## Edge delamination of a compressed carbon hard mask

### Problem

A diamond-like carbon hard mask covers a thick silicon wafer and ends at a long straight free edge. An interface crack has entered from this edge, and its front is parallel to the edge. The film is a model with these data:

| Quantity | Value | Status |
|---|---|---|
| Film thickness $h$ | 400 nm | given |
| Magnitude of the equi-biaxial compressive stress $\lvert\sigma\rvert$ | 2 GPa | given |
| Young's modulus of the film $E$ | 200 GPa | assumed |
| Poisson's ratio of the film $\nu$ | 0.2 | assumed |
| Interface toughness $\Gamma$ | 5 J/m² | assumed |

Tension is counted positive, so $\sigma=-\lvert\sigma\rvert$. The toughness is taken as one constant, and the crack can advance when its energy release rate $G$ reaches $\Gamma$.

1. Find the steady-state $G$ for a detached film that stays flat, and its share of the stored film energy.
2. Decide whether the crack advances, and find the thickness at which $G=\Gamma$.
3. Find a thickness below which steady growth is excluded even if the detached film buckles.

**Premises.** The film is homogeneous, isotropic and linearly elastic, with stress uniform through its thickness. The substrate is an elastic half-space. The crack and the bonded film ahead of it are both long compared with $h$. The crack faces may touch, but they slide without friction.

### Result

For a flat detached film,

$$G=\frac{(1-\nu^2)\,\sigma^2h}{2E}=\frac{1+\nu}{2}\,U_0,\qquad U_0=\frac{(1-\nu)\,\sigma^2h}{E},$$

where $U_0$ is the elastic energy per area of the bonded film. The thickness at which $G=\Gamma$ is

$$h_c=\frac{2E\Gamma}{(1-\nu^2)\,\sigma^2}.$$

For any shape of the detached film, steady growth is excluded below

$$h_0=\frac{E\Gamma}{(1-\nu)\,\sigma^2}=\frac{1+\nu}{2}\,h_c.$$

### Proof

Let $x$ point along the crack advance and $y$ along the front.

**Energy balance.** In steady state, the field around the crack tip moves with the tip without changing. An advance by unit area therefore replaces unit area of bonded film far ahead by unit area of detached film far behind. The substrate stores no energy in either of these remote regions, so its elastic constants drop out. The free surfaces and the frictionless contact do no work. Hence $G$ is the energy per area of the bonded film minus that of the detached film.

**Bonded film.** Here $\sigma_x=\sigma_y=\sigma$ and $\sigma_z=0$. Hooke's law gives the elastic strain

$$\varepsilon_x=\varepsilon_y=\varepsilon_0=\frac{(1-\nu)\,\sigma}{E}.$$

The energy per area is

$$U_0=\frac h2\,(\sigma_x\varepsilon_x+\sigma_y\varepsilon_y)=\frac{(1-\nu)\,\sigma^2h}{E}.$$

**Detached film.** The free edge and the frictionless faces leave $\sigma_x=0$. The long front prevents displacement along $y$, so $\varepsilon_y=\varepsilon_0$ remains. Therefore

$$\sigma_y=E\varepsilon_0=(1-\nu)\,\sigma,\qquad \varepsilon_x=-\nu\varepsilon_0,$$

and the remaining energy per area is

$$U_1=\frac h2\,\sigma_y\varepsilon_y=\frac{(1-\nu)^2\sigma^2h}{2E}.$$

**Difference.** Subtraction gives

$$G=U_0-U_1=\frac{(1-\nu)\,\sigma^2h}{2E}\,\bigl[2-(1-\nu)\bigr]=\frac{(1-\nu^2)\,\sigma^2h}{2E}.$$

Division by $U_0$ gives the share $(1+\nu)/2$. Setting $G=\Gamma$ gives $h_c$.

**Buckled film.** Buckling changes the energy of the detached film, but elastic energy cannot be negative. The release rate averaged along the front thus obeys $G\le U_0$. If $U_0<\Gamma$, steady growth is excluded. Setting $U_0=\Gamma$ gives $h_0$.

### Numerical solution

The units combine as GPa · nm = N/m = J/m².

**1. Driving force.** For the flat detached film,

G = (1 − 0.2²) × (2 GPa)² × (400 nm) / (2 × 200 GPa) = **3.84 J/m²**.

The stored energy is

U₀ = (1 − 0.2) × (2 GPa)² × (400 nm) / (200 GPa) = 6.40 J/m².

The share released is G/U₀ = **0.600**. The detached film keeps a compressive stress of magnitude (1 − 0.2) × 2 GPa = 1.60 GPa along the front.

**2. Flat detached film.** Since $G<\Gamma$, the crack does not advance. The thickness at which $G=\Gamma$ is

h_c = 2 × (200 GPa) × (5 J/m²) / [(1 − 0.2²) × (2 GPa)²] = **521 nm**.

**3. Detached film of any shape.** The bound is

h₀ = (200 GPa) × (5 J/m²) / [(1 − 0.2) × (2 GPa)²] = **312 nm**.

The film thickness lies between $h_0$ and $h_c$. The model therefore excludes steady growth if the detached film stays flat, but the energy bound does not exclude it if the film buckles. A thickness below $h_0$ excludes it in both cases.

The film thickness $h$ is plotted against the stress magnitude $\lvert\sigma\rvert$, with the limits $h_c$ and $h_0$ drawn for $E$ = 200 GPa, $\nu$ = 0.2 and $\Gamma$ = 5 J/m². Both limits fall as the stress grows, and the film of the problem lies between them. Below the lower curve steady growth is excluded for any shape of the detached film, while between the curves it is excluded only if that film stays flat.

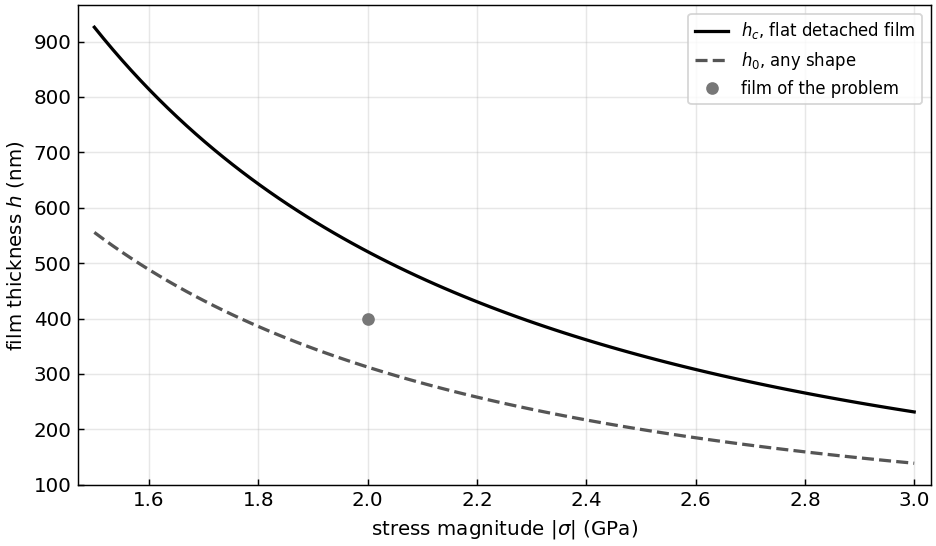

